\section*{Critical biaxial tension for direct-gap germanium on (001)}

\subsection*{Statement}

Let a cubic germanium layer with surface normal $[001]$ have its $\Gamma$ conduction edge above its $L$ conduction edges by
\begin{equation}
D=E_\Gamma-E_L>0 .
\label{eq:D}
\end{equation}
An equal in-plane strain $e$ is then added along $[100]$ and $[010]$, with $e>0$ for tension. Under the premises below, the two kinds of edge coincide at
\begin{equation}
e_{\mathrm{crit}}=\frac{D}{2\left(1-C_{12}/C_{11}\right)\left(a_L-a_\Gamma\right)},
\qquad
a_L=\Xi_d+\frac{\Xi_u}{3} .
\label{eq:result}
\end{equation}
The gap is indirect for $e<e_{\mathrm{crit}}$ and direct for $e>e_{\mathrm{crit}}$.

Here $C_{11}$ and $C_{12}$ are the cubic elastic constants. The hydrostatic deformation potentials $a_\Gamma$ and $a_L$ are the energy shifts of the two conduction edges per unit relative volume change, both on one energy reference. $\Xi_d$ and $\Xi_u$ are the dilation and uniaxial deformation potentials of an $L$ valley.

\subsection*{Premises and conventions}

\begin{enumerate}
\item The reference state is cubic. It may already carry a hydrostatic strain, in which case $D$ is the edge separation in that strained state and $e$ is measured from it.
\item Strains are small and uniform. Energies and stresses are kept to first order in strain, so products of the prior and the added strain are dropped. The elastic constants and deformation potentials are therefore the same in the unstrained and in the reference state.
\item The added strain leaves the traction on planes normal to $[001]$ unchanged. The crystal is elastically stable: $C_{11}>C_{12}$, $C_{11}+2C_{12}>0$ and $C_{44}>0$.
\item The conduction edges at $\Gamma$ and at each $L$ point are nondegenerate apart from spin. The layer is thick enough to be described by bulk band edges, without confinement energies.
\item In the strain range considered, the valence maximum stays at $\Gamma$, and the lowest conduction minimum is at $\Gamma$ or at $L$.
\item The deformation potentials satisfy $a_L>a_\Gamma$.
\end{enumerate}

Tensile strain and volume expansion are positive. The axes $x,y,z$ are the cube axes, with $z$ along the surface normal.

\subsection*{Proof}

\paragraph{Step 1: the strain tensor.}
The imposed in-plane strain is $\varepsilon_{xx}=\varepsilon_{yy}=e$ and $\varepsilon_{xy}=0$. The added shear tractions vanish, so $2C_{44}\varepsilon_{xz}=2C_{44}\varepsilon_{yz}=0$. Since $C_{44}>0$, both out-of-plane shear strains are zero. The added normal traction also vanishes:
\begin{equation}
0=\delta\sigma_{zz}=C_{12}\left(\varepsilon_{xx}+\varepsilon_{yy}\right)+C_{11}\varepsilon_{zz}
=2C_{12}e+C_{11}\varepsilon_{zz} .
\label{eq:traction}
\end{equation}
The stability conditions imply $C_{11}>0$, because $3C_{11}=2(C_{11}-C_{12})+(C_{11}+2C_{12})$. Division by $C_{11}$ is therefore allowed and gives
\begin{equation}
\varepsilon_{zz}=-\frac{2C_{12}}{C_{11}}\,e .
\label{eq:ezz}
\end{equation}
The relative volume change, to first order, is the trace of the strain:
\begin{equation}
\theta=\varepsilon_{xx}+\varepsilon_{yy}+\varepsilon_{zz}
=2\left(1-\frac{C_{12}}{C_{11}}\right)e .
\label{eq:theta}
\end{equation}
The bracket is positive because $C_{11}>C_{12}$, so in-plane tension expands the volume.

\paragraph{Step 2: the $\Gamma$ edge.}
The first-order shift of an edge that is nondegenerate apart from spin is a linear function of the strain,
\begin{equation}
\delta E=\sum_{i,j}\Xi_{ij}\,\varepsilon_{ij},
\label{eq:linear}
\end{equation}
where $\Xi$ can be taken symmetric because $\varepsilon$ is symmetric. Time-reversal symmetry preserves the twofold spin degeneracy at $\Gamma$ and $L$, so one number describes the shift of each doublet.

At $\Gamma$, the tensor $\Xi$ must be invariant under all rotations of the cubic reference crystal. A twofold rotation about $z$ changes the signs of $\Xi_{xz}$ and $\Xi_{yz}$; a twofold rotation about $x$ changes the sign of $\Xi_{xy}$. All three components therefore vanish. A threefold rotation about $[111]$ permutes the cube axes cyclically and makes the diagonal components equal. Calling their common value $a_\Gamma$, one has
\begin{equation}
\delta E_\Gamma=a_\Gamma\theta .
\label{eq:Gamma}
\end{equation}

\paragraph{Step 3: the $L$ edges.}
The $L$ point on the $[111]$ axis is left in place by the threefold rotation about that axis. This rotation makes the diagonal components of its tensor equal to one number $p$, and the off-diagonal components equal to one number $q$. With the unit vector $n=(1,1,1)/\sqrt3$, each product $n_in_j$ equals $1/3$, and thus
\begin{equation}
\Xi_{ij}=(p-q)\delta_{ij}+3q\,n_in_j
=\Xi_d\delta_{ij}+\Xi_u n_in_j .
\label{eq:Ltensor}
\end{equation}
This identifies $\Xi_d=p-q$ and $\Xi_u=3q$. Twofold rotations about the cube axes carry this valley into the other three. They leave the form of (\ref{eq:Ltensor}) unchanged and replace $n$ by
\begin{equation}
n=\frac{(s_x,s_y,s_z)}{\sqrt3},\qquad s_x,s_y,s_z=\pm1 .
\label{eq:n}
\end{equation}
Opposite signs of the whole vector denote the same valley. Inserting (\ref{eq:Ltensor}) in (\ref{eq:linear}) gives, for a general strain,
\begin{equation}
\delta E_L=\Xi_d\theta+\Xi_u\sum_{i,j}n_in_j\varepsilon_{ij} .
\label{eq:Lgeneral}
\end{equation}
The strain of Step 1 is diagonal. Only the terms $n_i^2=1/3$ contribute, whatever the signs in (\ref{eq:n}), and
\begin{equation}
\delta E_L=\left(\Xi_d+\frac{\Xi_u}{3}\right)\theta=a_L\theta .
\label{eq:L}
\end{equation}
All four $L$ valleys shift equally. The uniaxial potential enters through its contribution to $a_L$ and produces no splitting among them for this orientation.

\paragraph{Step 4: the edges remain at $\Gamma$ and $L$.}
Let $K$ be $\Gamma$ or an $L$ point of the uniformly strained lattice. The wave vectors $K$ and $-K$ differ by a reciprocal-lattice vector. Time reversal gives $E(k)=E(-k)$ for the spin-degenerate band of the inversion-symmetric crystal, hence
\begin{equation}
E(K+k)=E(-K-k)=E(K-k) .
\label{eq:even}
\end{equation}
The energy is even in $k$ about $K$, so its gradient vanishes there. A minimum with positive curvature in every direction remains a minimum under a sufficiently small strain. The energies in (\ref{eq:Gamma}) and (\ref{eq:L}) are therefore those of the band edges.

\paragraph{Step 5: the crossing.}
Define $S(e)$ as the $\Gamma$ edge minus the common $L$ edge after the added strain. Equations (\ref{eq:D}), (\ref{eq:Gamma}) and (\ref{eq:L}) give
\begin{equation}
S(e)=D+(a_\Gamma-a_L)\theta
=D-2\left(1-\frac{C_{12}}{C_{11}}\right)(a_L-a_\Gamma)e .
\label{eq:S}
\end{equation}
The coefficient of $e$ is negative, because both brackets are positive. The linear function $S(e)$ has one zero, and solving $S(e)=0$ gives (\ref{eq:result}). Since $D>0$, this zero lies at positive $e$, that is, in tension.

Let $E_v$ be the valence maximum at $\Gamma$ in the strained layer. The direct and indirect gaps satisfy
\begin{equation}
(E_\Gamma-E_v)-(E_L-E_v)=E_\Gamma-E_L=S(e) .
\label{eq:gaps}
\end{equation}
The strain shift and splitting of the valence band thus cancel from the crossing condition. For $e<e_{\mathrm{crit}}$ one has $S>0$ and the lowest conduction edge is at $L$. For $e>e_{\mathrm{crit}}$ one has $S<0$ and it is at $\Gamma$. This proves the statement.

\subsection*{Consequences}

\paragraph{Energy reference.}
If the energy reference is changed by an amount $b\theta$, both $a_\Gamma$ and $a_L$ change by the same constant $b$. Their difference, and therefore $e_{\mathrm{crit}}$, is unchanged.

\paragraph{Prior hydrostatic strain.}
Let $D_0$ be the edge separation without strain, and let the prior strain be $\eta$ along each cube axis. Its relative volume change is $3\eta$, so
\begin{equation}
D=D_0-3(a_L-a_\Gamma)\eta,
\qquad
\eta=\frac{D_0-D}{3(a_L-a_\Gamma)} .
\label{eq:eta}
\end{equation}
A reduction of $D$ requires $\eta>0$, an expansion. The total in-plane strain at the crossing, measured from the unstrained crystal, is $\eta+e_{\mathrm{crit}}$. Without the prior strain, the crossing would require
\begin{equation}
e_0=\frac{D_0}{2(1-C_{12}/C_{11})(a_L-a_\Gamma)}
=e_{\mathrm{crit}}+\frac{3\eta}{2(1-C_{12}/C_{11})} .
\label{eq:e0}
\end{equation}
Subtracting the total in-plane strain gives
\begin{equation}
e_0-(\eta+e_{\mathrm{crit}})
=\frac{C_{11}+2C_{12}}{2(C_{11}-C_{12})}\,\eta .
\label{eq:saving}
\end{equation}
This is positive for $\eta>0$ by elastic stability. The path with a prior expansion reaches the crossing at a smaller total in-plane strain.

\paragraph{Added stress.}
Equation (\ref{eq:ezz}) and Hooke's law give the in-plane stress that accompanies the added strain:
\begin{equation}
\delta\sigma_{xx}=C_{11}e+C_{12}e+C_{12}\varepsilon_{zz}
=\left(C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}\right)e .
\label{eq:stress}
\end{equation}

\subsection*{Numerical illustration}

Consider a model Ge(001) layer whose edge separation has been reduced to $D=$ 0.10~eV by a prior hydrostatic strain. The elastic constants are $C_{11}=$ 129~GPa and $C_{12}=$ 48~GPa (compiled values, R{\aa}sander 2015). The deformation potentials are assumed: $a_\Gamma=-9$~eV, $\Xi_d=-7$~eV and $\Xi_u=16$~eV. The thresholds and strains below are therefore results of this model.

The difference of the hydrostatic potentials is
\begin{equation}
a_L-a_\Gamma=\Xi_d+\frac{\Xi_u}{3}-a_\Gamma ,
\label{eq:difference}
\end{equation}
which equals 7.33~eV. The elastic factor $2(1-C_{12}/C_{11})$ equals 1.26. Equation (\ref{eq:result}) then gives
\[
e_{\mathrm{crit}}=\mbox{1.09\,\%} .
\]

The energies confirm the crossing. The added relative volume change is 1.36\,\%. It lowers the $\Gamma$ edge by 0.123~eV and the $L$ edges by 0.0227~eV. The difference between these two shifts is the initial separation $D$. By (\ref{eq:stress}), the added in-plane stress is 1.53~GPa.

The $\Gamma$ edge falls more steeply with tension than the common $L$ edge and crosses it at $e_{\mathrm{crit}}$, beyond which the gap is direct. The figure shows both edges against the added strain $e$, with energies measured from the $L$ edge at $e=0$ on the reference of the deformation potentials. The separation $D=$ 0.10~eV, the elastic constants and the potentials $a_\Gamma=-9$~eV, $\Xi_d=-7$~eV and $\Xi_u=16$~eV are held fixed.

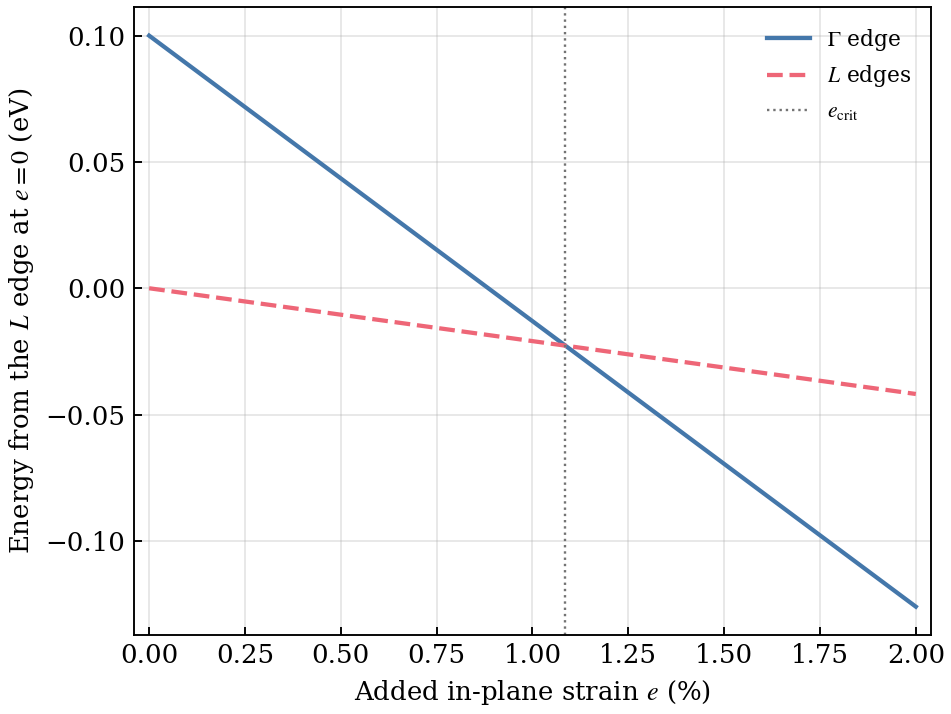

The prior strain follows from the compiled room-temperature direct gap, 0.8~eV (Waroquiers 2013), and fundamental gap, 0.66~eV (Wing 2021). With the fundamental conduction edge at $L$, their difference is $D_0=$ 0.140~eV. Equation (\ref{eq:eta}) gives $\eta=$ 0.182\,\% along each axis. The total in-plane strain at the crossing is 1.27\,\%, compared with $e_0=$ 1.52\,\% for biaxial strain alone.

The dependence on the assumed $\Gamma$ potential is shown by two further assumed values, with $D$, $\Xi_d$, $\Xi_u$ and the elastic constants held fixed:

\begin{center}
\begin{tabular}{ccc}
\hline
$a_\Gamma$ (eV) & $a_L-a_\Gamma$ (eV) & $e_{\mathrm{crit}}$ (\%)\\
\hline
$-8$ & 6.33 & 1.26\\
$-9$ & 7.33 & 1.09\\
$-10$ & 8.33 & 0.956\\
\hline
\end{tabular}
\end{center}

A more negative $a_\Gamma$ increases $a_L-a_\Gamma$ and lowers the critical tension in inverse proportion to that difference. For the central parameter set, the added biaxial tension needed for a direct gap is greater than 1.09\,\%.